## Separating a gap error from a cold electron tail

Electrons excite O₂ from its ground state to the metastable $a\,^1\Delta_g$ state with rate coefficient $k_\uparrow$, and de-excite it with $k_\downarrow$. For a Maxwellian electron distribution of temperature $\theta$ (in energy units), $k_\downarrow/k_\uparrow=\tfrac32e^{\Delta/\theta}$. The reference below uses a gap $\Delta$ from multireference perturbation theory. A ratio above this reference may mean a larger gap, or a colder tail (temperature $\theta'$) of electrons above the gap energy.

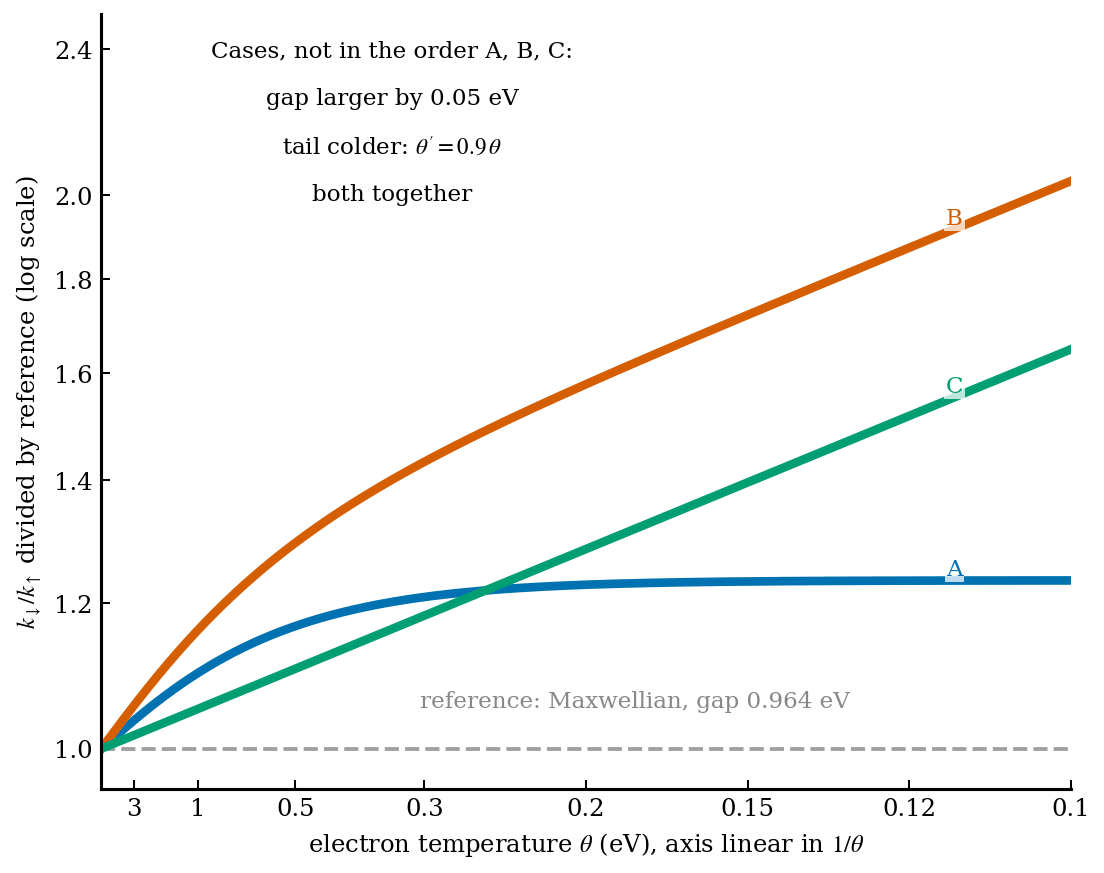

A gap error $\delta$ contributes a factor $e^{\delta/\theta}$, a straight line on these axes. A colder tail mainly weakens excitation, and its factor levels off at $1/0.9^2\approx1.23$ for the model's cross-section. These shapes identify A and C.

Where A and C cross, one measurement cannot separate the two causes. A second should be made at half that temperature. There the gap factor is squared, to about 1.5, while the tail factor hardly changes. The predictions then differ by about 20 percent, so the measurement error must be well below that.

If both causes act, the cold end of B gives the gap error by its slope, and the tail by its height above C.

The plateau requires a tail starting at the gap and a fixed $\theta'/\theta$. A tail starting lower adds a straight line, mimicking a gap error. So measure the electron energy distribution at both temperatures.